# Hydrogen damage front in a stripe capacitor

## The premises

**Student:** The claim is that hydrogen entering both edges of a ferroelectric stripe of width $w$ leaves an undamaged fraction

$$f(t)=1-\frac{2}{w}\sqrt{\frac{2Dc_0t}{N_t}},$$

where $D$ is the hydrogen diffusivity, $c_0$ its mobile concentration at the edge and $N_t$ the density of trapping sites. But the time formed from the width and the diffusivity is $w^2/D$, and it contains no concentration. What premises bring in the ratio $c_0/N_t$?

**Lecturer:** The model has five.

1. The ferroelectric fills $0<x<w$ and is uniform along its length and through its thickness. The electrodes above and below pass no hydrogen, and the two sidewalls are alike. The problem is therefore one-dimensional and symmetric about the centre $L=w/2$, where the flux vanishes. We work on $0\le x\le L$, and a prime means $\partial/\partial x$.
2. Mobile hydrogen has number density $c(x,t)$ and obeys Fick's law, with flux $-Dc'$ and no drift. The temperature is constant, and $D$ is the same in damaged and undamaged material.
3. The traps are immobile and have uniform density $N_t$. Each holds one atom and does not release it. If $n(x,t)$ is the density of filled traps, the capture rate per unit volume is $kc(N_t-n)$, with a constant $k$.
4. At $t=0$ we have $c=n=0$. From then on the surroundings are constant, and $c_0$ is the mobile concentration that the ferroelectric would have in equilibrium with them.
5. The local switchable polarisation is proportional to the fraction of empty traps, and the columns of material between the electrodes add their switched charges in parallel.

By the last premise the switched charge, divided by its initial value, is the undamaged fraction

$$f=\frac1L\int_0^L\left(1-\frac{n}{N_t}\right)dx. \tag{1}$$

By the second and third, the balances of mobile and trapped hydrogen are

$$\partial_t c=Dc''-kc(N_t-n),\qquad \partial_t n=kc(N_t-n). \tag{2}$$

We shall take two limits: fast trapping, $k\to\infty$, and a dilute supply, $\varepsilon=c_0/N_t\ll1$.

**Student:** Suppose the sidewall is covered by an alumina barrier that leaks. How can you then hold the edge at $c_0$?

**Lecturer:** For that case we need a sixth premise. The barrier has thickness $d$ and hydrogen diffusivity $D_b$. It has no traps, and we treat it as storing no hydrogen, so the flux is the same at every depth in it and its profile is linear. Both of its faces are in local equilibrium, with a partition coefficient $K$, the ratio of the concentration in the barrier to the mobile concentration in the ferroelectric.

The outer face then holds $Kc_0$ and the inner face $Kc(0,t)$. The flux through the barrier equals the flux into the ferroelectric:

$$\frac{KD_b}{d}\,\bigl[c_0-c(0,t)\bigr]=-Dc'(0,t).$$

Dividing by $KD_b/d$ and adding the symmetry condition gives

$$c(0,t)-\ell\,c'(0,t)=c_0,\qquad c'(L,t)=0,\qquad \ell=\frac{Dd}{KD_b}. \tag{3}$$

The length $\ell$ is the width of ferroelectric that has the same diffusion resistance as the barrier. A bare edge is the case $\ell=0$, for which $c(0,t)=c_0$. We carry $\ell$ along, so that one derivation covers both cases.

## Integrating over time

**Student:** Equations (2) are coupled and nonlinear. Don't you have to approximate before you can integrate them?

**Lecturer:** One integration can be done first. Define the local exposure

$$u(x,t)=\int_0^t c(x,t_1)\,dt_1,$$

so that $\partial_t u=c$. The second of equations (2) then reads $\partial_t\ln(N_t-n)=-k\,\partial_t u$. Since $n=u=0$ at the start,

$$n=N_t\left(1-e^{-ku}\right). \tag{4}$$

Next add the two equations (2). The capture terms cancel, leaving $\partial_t(c+n)=Dc''$. Integrate this and the conditions (3) from time zero to $t$:

$$Du''=c+n,\qquad u(0,t)-\ell\,u'(0,t)=c_0t,\qquad u'(L,t)=0. \tag{5}$$

We also need a bound on $c$. By (4) the coefficient $k(N_t-n)$ is positive, so the first of equations (2) is a diffusion equation with absorption. The constant $0$ is a lower solution of it and the constant $c_0$ is an upper solution, under the initial condition and the conditions (3). The maximum principle for parabolic equations therefore gives

$$0\le c\le c_0. \tag{6}$$

Finally, multiply the first of equations (5) by $x+\ell$ and integrate over the half-width. Because $(x+\ell)u''$ is the derivative of $(x+\ell)u'-u$,

$$\int_0^L(x+\ell)(c+n)\,dx=D\bigl[u(0,t)-\ell\,u'(0,t)-u(L,t)\bigr].$$

The first two terms in the bracket are the combination fixed by the edge condition, which is the reason for the weight $x+\ell$. Hence

$$\int_0^L(x+\ell)(c+n)\,dx=Dc_0t-Du(L,t). \tag{7}$$

Neither limit has been used so far.

## The front

**Student:** A diffusion equation with a finite absorption rate gives a positive concentration everywhere as soon as $t>0$. Where does a sharp front with an untouched core come from?

**Lecturer:** It comes from the limit $k\to\infty$. By (4), (5) and (6),

$$0\le Du''\le N_t+c_0,$$

and these bounds do not contain $k$. So $u$ and $u'$ stay continuous in the limit. Also, $u''\ge0$ together with $u'(L,t)=0$ gives $u'\le0$, so the exposure does not increase from the edge towards the centre. The region where $u>0$ is therefore a single interval $0\le x<s(t)$.

Inside that interval, (4) gives $n=N_t$ in the limit. Beyond it $u$ vanishes identically, so (5) gives $c+n=0$, and since neither term is negative, both vanish. For $s<L$ the filled fraction is thus a step at $x=s$, and continuity requires

$$u(s,t)=0,\qquad u'(s,t)=0. \tag{8}$$

**Student:** You haven't shown that any core is left. Why can't $s$ equal $L$ from the first instant?

**Lecturer:** If all traps were filled, the left side of (7) would be at least $N_t(L^2/2+\ell L)$. The right side is at most $Dc_0t$. As long as $Dc_0t$ is smaller than $N_t(L^2/2+\ell L)$, we must have $s<L$.

While a core remains, $u(L,t)=0$, and (7) becomes

$$Dc_0t=\int_0^s(x+\ell)(N_t+c)\,dx.$$

**Student:** That still contains the unknown profile $c$. Are you going to assume that it is linear?

**Lecturer:** The bound (6) is enough. The factor $N_t+c$ lies between $N_t$ and $N_t(1+\varepsilon)$, and the integral of $x+\ell$ from $0$ to $s$ is $(s^2+2\ell s)/2$. The time at which the front reaches the depth $s$ therefore satisfies

$$t_0(s)\le t\le(1+\varepsilon)\,t_0(s),\qquad t_0(s)=\frac{N_t\,(s^2+2\ell s)}{2Dc_0}. \tag{9}$$

In the dilute limit we set $t=t_0(s)$, and (9) shows that the arrival time exceeds this by a fraction no greater than $\varepsilon$.

For a bare edge, $\ell=0$, solving for the depth gives

$$s=\sqrt{\frac{2Dc_0t}{N_t}}.$$

With $n$ a step, the definition (1) gives $f=1-s/L=1-2s/w$, the factor 2 counting the two edges. So

$$\boxed{\,f(t)=1-\frac{2}{w}\sqrt{\frac{2Dc_0t}{N_t}}\,} \tag{10}$$

until the fronts meet. They meet when $s=w/2$, that is, when $w^2/4=2Dc_0t/N_t$, or at

$$\boxed{\,t_*=\frac{N_tw^2}{8Dc_0}\,} \tag{11}$$

After that $f=0$, because the traps do not empty. Before it, (10) can be written $f=1-\sqrt{t/t_*}$, so half of the switchable charge is lost at $t_*/4$.

Equation (11) also answers your first question: $t_*$ is your time $w^2/D$ multiplied by $1/(8\varepsilon)$.

## The mechanism and a second route

**Student:** The inequality gives the answer, but what moves the front? And shouldn't the two fronts affect each other as they approach?

**Lecturer:** The core has $c=0$ and carries no flux, so neither front affects the other before they meet. For the motion, differentiate the two conditions (8) along the path $x=s(t)$, writing $\dot s=ds/dt$. The first gives $c+u'\dot s=0$, and hence $c(s,t)=0$. The second gives $c'+u''\dot s=0$. Just behind the front (5) gives $u''=N_t/D$, so

$$N_t\,\dot s=-Dc'(s,t). \tag{12}$$

The flux arriving at the front fills the traps in the layer that the front sweeps.

In the dilute limit the profile follows as well. Behind the front (5) reduces to $Du''=N_t$, whose solution with the conditions (8) is

$$u=\frac{N_t}{2D}(s-x)^2. \tag{13}$$

Differentiating $t=t_0(s)$ gives $\dot s=Dc_0/[N_t(s+\ell)]$, and so

$$c=\partial_t u=\frac{N_t}{D}(s-x)\,\dot s=c_0\,\frac{s-x}{s+\ell}. \tag{14}$$

The linear profile is thus a consequence of the dilute limit. Its flux is $Dc_0/(s+\ell)$, that of the barrier and the damaged layer in series. The supply scales with $c_0$, whereas an advance $\Delta s$ consumes $N_t\,\Delta s$ atoms per unit area, and this is how the ratio $c_0/N_t$ enters.

**Student:** A linear profile has $c''=0$, yet (14) changes with time, so it does not satisfy $\partial_t c=Dc''$. Can you recover (10) from a profile that does?

**Lecturer:** For the bare edge there is a similarity solution. With a constant $\mu$ still to be found, take

$$c=c_0\left[1-\frac{\operatorname{erf}\bigl(x/(2\sqrt{Dt})\bigr)}{\operatorname{erf}\mu}\right],\qquad s=2\mu\sqrt{Dt}.$$

This satisfies the diffusion equation behind the front, equals $c_0$ at the edge and vanishes at $x=s$. The two sides of (12) are

$$N_t\,\dot s=N_t\,\mu\sqrt{\frac Dt},\qquad -Dc'(s,t)=\frac{c_0\,e^{-\mu^2}}{\sqrt\pi\,\operatorname{erf}\mu}\sqrt{\frac Dt}.$$

They agree at all times before the fronts meet if

$$\sqrt\pi\,\mu\,e^{\mu^2}\operatorname{erf}\mu=\varepsilon. \tag{15}$$

For small $\mu$ the left side is $2\mu^2+\tfrac43\mu^4+\dots$. The leading term gives $\mu^2=\varepsilon/2$, so $s^2=4\mu^2Dt=2Dc_0t/N_t$, which is the depth used in (10). Keeping the next term gives

$$\frac{t}{t_0(s)}=\frac{\varepsilon}{2\mu^2}=1+\frac23\mu^2+\dots=1+\frac{\varepsilon}{3}+O(\varepsilon^2).$$

This lies within the bounds (9). At a bare edge, then, the time dependence of the profile delays the front by the fraction $\varepsilon/3$, to first order.

## How fast the trapping must be

**Student:** You sent $k$ to infinity without saying what it must be large compared with. What happens at a finite capture rate?

**Lecturer:** Keep $k$ finite and take the dilute limit by itself. Define the scaled exposure $v=ku$ and the capture length $\lambda=\sqrt{D/(kN_t)}$. Divide (5) by $N_t$, insert (4), and drop $c/N_t$, which is at most $\varepsilon$:

$$\lambda^2v''=1-e^{-v},\qquad v_e-\ell\,v'(0)=kc_0t,\qquad v'(L)=0. \tag{16}$$

Here $v_e$ is the value at the edge, and $v_m$ will denote the value at the centre.

There is now no step, so define an equivalent damaged depth $S=(1-f)L$. By (1), (4) and (16),

$$S=\int_0^L\left(1-e^{-v}\right)dx=-\lambda^2v'(0).$$

Multiply the differential equation in (16) by $v'$ and integrate from the centre, where $v'=0$:

$$\frac{\lambda^2}{2}\,(v')^2=g(v)-g(v_m),\qquad g(v)=v-1+e^{-v}.$$

At the edge this reads $S^2/(2\lambda^2)=v_e-1+e^{-v_e}-g(v_m)$. The edge condition gives $v_e=kc_0t-\ell S/\lambda^2$. Substituting it for the term linear in $v_e$,

$$\frac{S^2+2\ell S}{2\lambda^2}=kc_0t-\left(1-e^{-v_e}\right)-g(v_m).$$

Since $1/\lambda^2=kN_t/D$, the left side is $kc_0\,t_0(S)$. Therefore

$$t-t_0(S)=\frac{1-e^{-v_e}+g(v_m)}{kc_0}. \tag{17}$$

Both $1-e^{-v_e}$ and $g(v_m)$ are non-negative, so a finite capture rate postpones the time at which a given amount of damage is reached.

**Student:** But $v_e$ and $v_m$ are unknown. What stops that delay from being large?

**Lecturer:** We can bound both terms. The first, $1-e^{-v_e}$, is less than 1. For the second, note that $v$ is smallest at the centre, so $f$, the average of $e^{-v}$, cannot exceed $e^{-v_m}$. Hence $v_m\le-\ln f$. The function $g$ increases for $v>0$, so $g(v_m)\le-\ln f-1+f$. Adding the two bounds gives

$$0\le t-t_0(S)\le\frac{f-\ln f}{kc_0}. \tag{18}$$

At any fixed $f$ between 0 and 1 the delay tends to zero as $k\to\infty$, which recovers the result of the sharp front. Measured against $t_*$, the delay scale is

$$\frac{1}{kc_0t_*}=\frac{8\lambda^2}{w^2}.$$

So the trapping counts as fast if $kc_0t\gg f-\ln f$ at the time of interest. For times comparable with $t_*$ and $f$ not close to zero, that is the condition $\lambda\ll w$. At finite $k$ the factor $e^{-v}$ stays positive, so the vanishing of $f$ at a finite time belongs to the limit $k\to\infty$.

## The leaking barrier

**Student:** A barrier lowers the concentration at the edge. Why not put a smaller constant in place of $c_0$ in (10) and be done?

**Lecturer:** Because the edge concentration is not constant. In the fast and dilute limits, (14) gives $c(0,t)=c_0s/(s+\ell)$, which starts at zero and rises as the front advances.

Instead, solve the quadratic $t=t_0(s)$ and take the positive root:

$$f(t)=1-\frac2w\left[\sqrt{\ell^2+\frac{2Dc_0t}{N_t}}-\ell\right]. \tag{19}$$

Setting $s=w/2$ in $t_0(s)$ gives the time at which the fronts meet behind a barrier:

$$t_b=t_*\left(1+\frac{4\ell}{w}\right)=\frac{N_tw^2}{8Dc_0}+\frac{N_twd}{2KD_bc_0}. \tag{20}$$

For $\ell=0$ these reduce to (10) and (11). While $s\ll\ell$, the term $2\ell s$ dominates $s^2$ in (9), and

$$s\simeq\frac{KD_bc_0}{N_td}\,t.$$

The loss is then linear in time and independent of $D$, and no constant inserted in (10) can reproduce a linear law. The two terms of (20) are equal at $\ell=w/4$. For much smaller $\ell$ the lifetime scales as $w^2$, and for much larger $\ell$ it scales as $wd$.

**Student:** Then does (10) say anything about a stripe with a barrier?

**Lecturer:** It holds with the time average of the edge concentration, $\bar c=u(0,t)/t$. Equation (13) at $x=0$ gives $s^2=2D\bar c\,t/N_t$, which is the bare-edge law with $\bar c$ in place of $c_0$. Inserting $t=t_0(s)$ gives

$$\bar c=c_0\,\frac{s}{s+2\ell}.$$

When the fronts meet, $\bar c=c_0/(1+4\ell/w)$, and putting this in (11) returns (20).

## A numerical illustration

**Student:** How much time does a leaking barrier gain for a stripe of micrometre width?

**Lecturer:** Take a model of a Pb(Zr,Ti)O₃ stripe of width $w$ = 1 µm, with Al₂O₃ sidewalls of thickness $d$ = 20 nm. All the transport and trapping parameters below are assumed, so the results describe the model and are not measured properties of either oxide.

| Assumed parameter | Value |
|---|---|
| Diffusivity in the ferroelectric, $D$ | 10⁻¹⁰ cm²/s |
| Trap density, $N_t$ | 10²⁰ cm⁻³ |
| Equilibrium mobile concentration, $c_0$ | 10¹⁷ cm⁻³ |
| Capture coefficient, $k$ | 10⁻¹⁷ cm³/s |
| Diffusivity in the barrier, $D_b$ | 10⁻¹² cm²/s |
| Partition coefficient, $K$ | 1 |

These give $\varepsilon$ = 0.00100 and $\lambda$ = 3.16 nm, so that $8\lambda^2/w^2$ = 8.00 × 10⁻⁵. Both $\varepsilon$ and $8\lambda^2/w^2$ are far below 1.

With bare edges, (11) gives $t_*$ = 12500 s, whereas $w^2/D$ is 100 s. The barrier has the equivalent width $\ell$ = 2 µm. By (20) it lengthens the time to complete loss by a factor of 9, to $t_b$ = 1.125 × 10⁵ s. Equations (10) and (19) give the course of the damage:

| Time (s) | $f$, bare edges | $f$, with barrier | Front depth with barrier (nm) |
|---|---|---|---|
| 10³ | 0.717 | 0.990 | 4.99 |
| 10⁴ | 0.106 | 0.901 | 49.4 |
| 5 × 10⁴ | 0 | 0.528 | 236 |
| 10⁵ | 0 | 0.101 | 449 |

**Student:** Suppose the capacitor counts as failed when half its switchable charge is gone. Is the gain the same, and do the two limits still hold there?

**Lecturer:** Half the charge is gone at $s=w/4$. Equation (9) gives $t_0$ = 3125 s for bare edges and 53125 s with the barrier. Their ratio is $1+8\ell/w$ = 17. It exceeds the gain for complete loss because a thinner damaged layer leaves the barrier a larger share of the series resistance.

The plot below shows $f$ from (10) and (19) for the stripe of width 1 µm with the assumed parameters: with bare edges, with the 20 nm barrier, and with a barrier of 2.5 nm, for which $\ell=w/4$. Time runs on a logarithmic axis, so the horizontal distance from the bare-edge curve measures the gain. That distance shrinks as the damage proceeds, for the thicker barrier from a factor of 17 at $f=1/2$ to a factor of 9 at $f=0$.

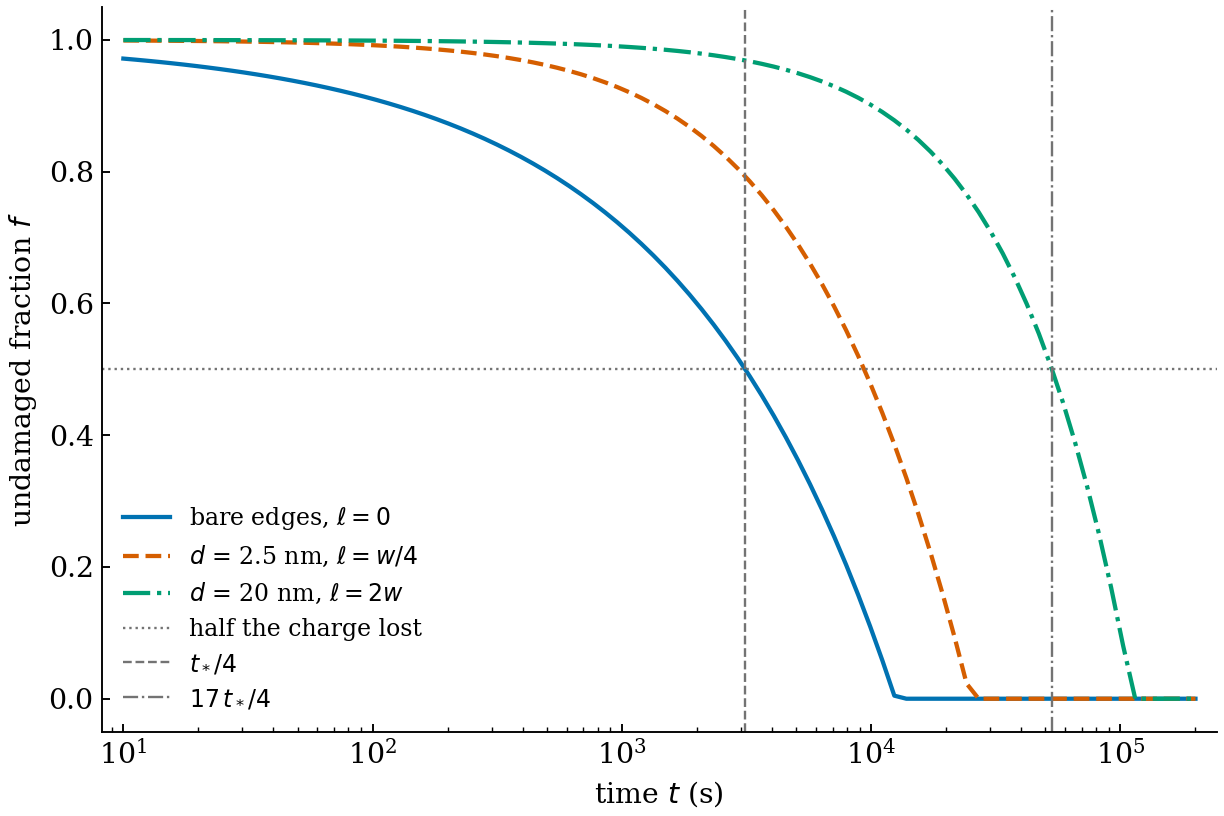

Taking the two corrections one at a time, (9) shows that the stored mobile hydrogen lengthens either time by at most 0.100 %. Equation (18) at $f=1/2$ shows that the finite capture rate adds at most $(1/2+\ln2)/(kc_0)$ = 1.19 s. Each correction is less than one per cent of either time. The model stripe therefore keeps half its switchable charge for 53125 s behind the leaking barrier, 17 times as long as with bare edges.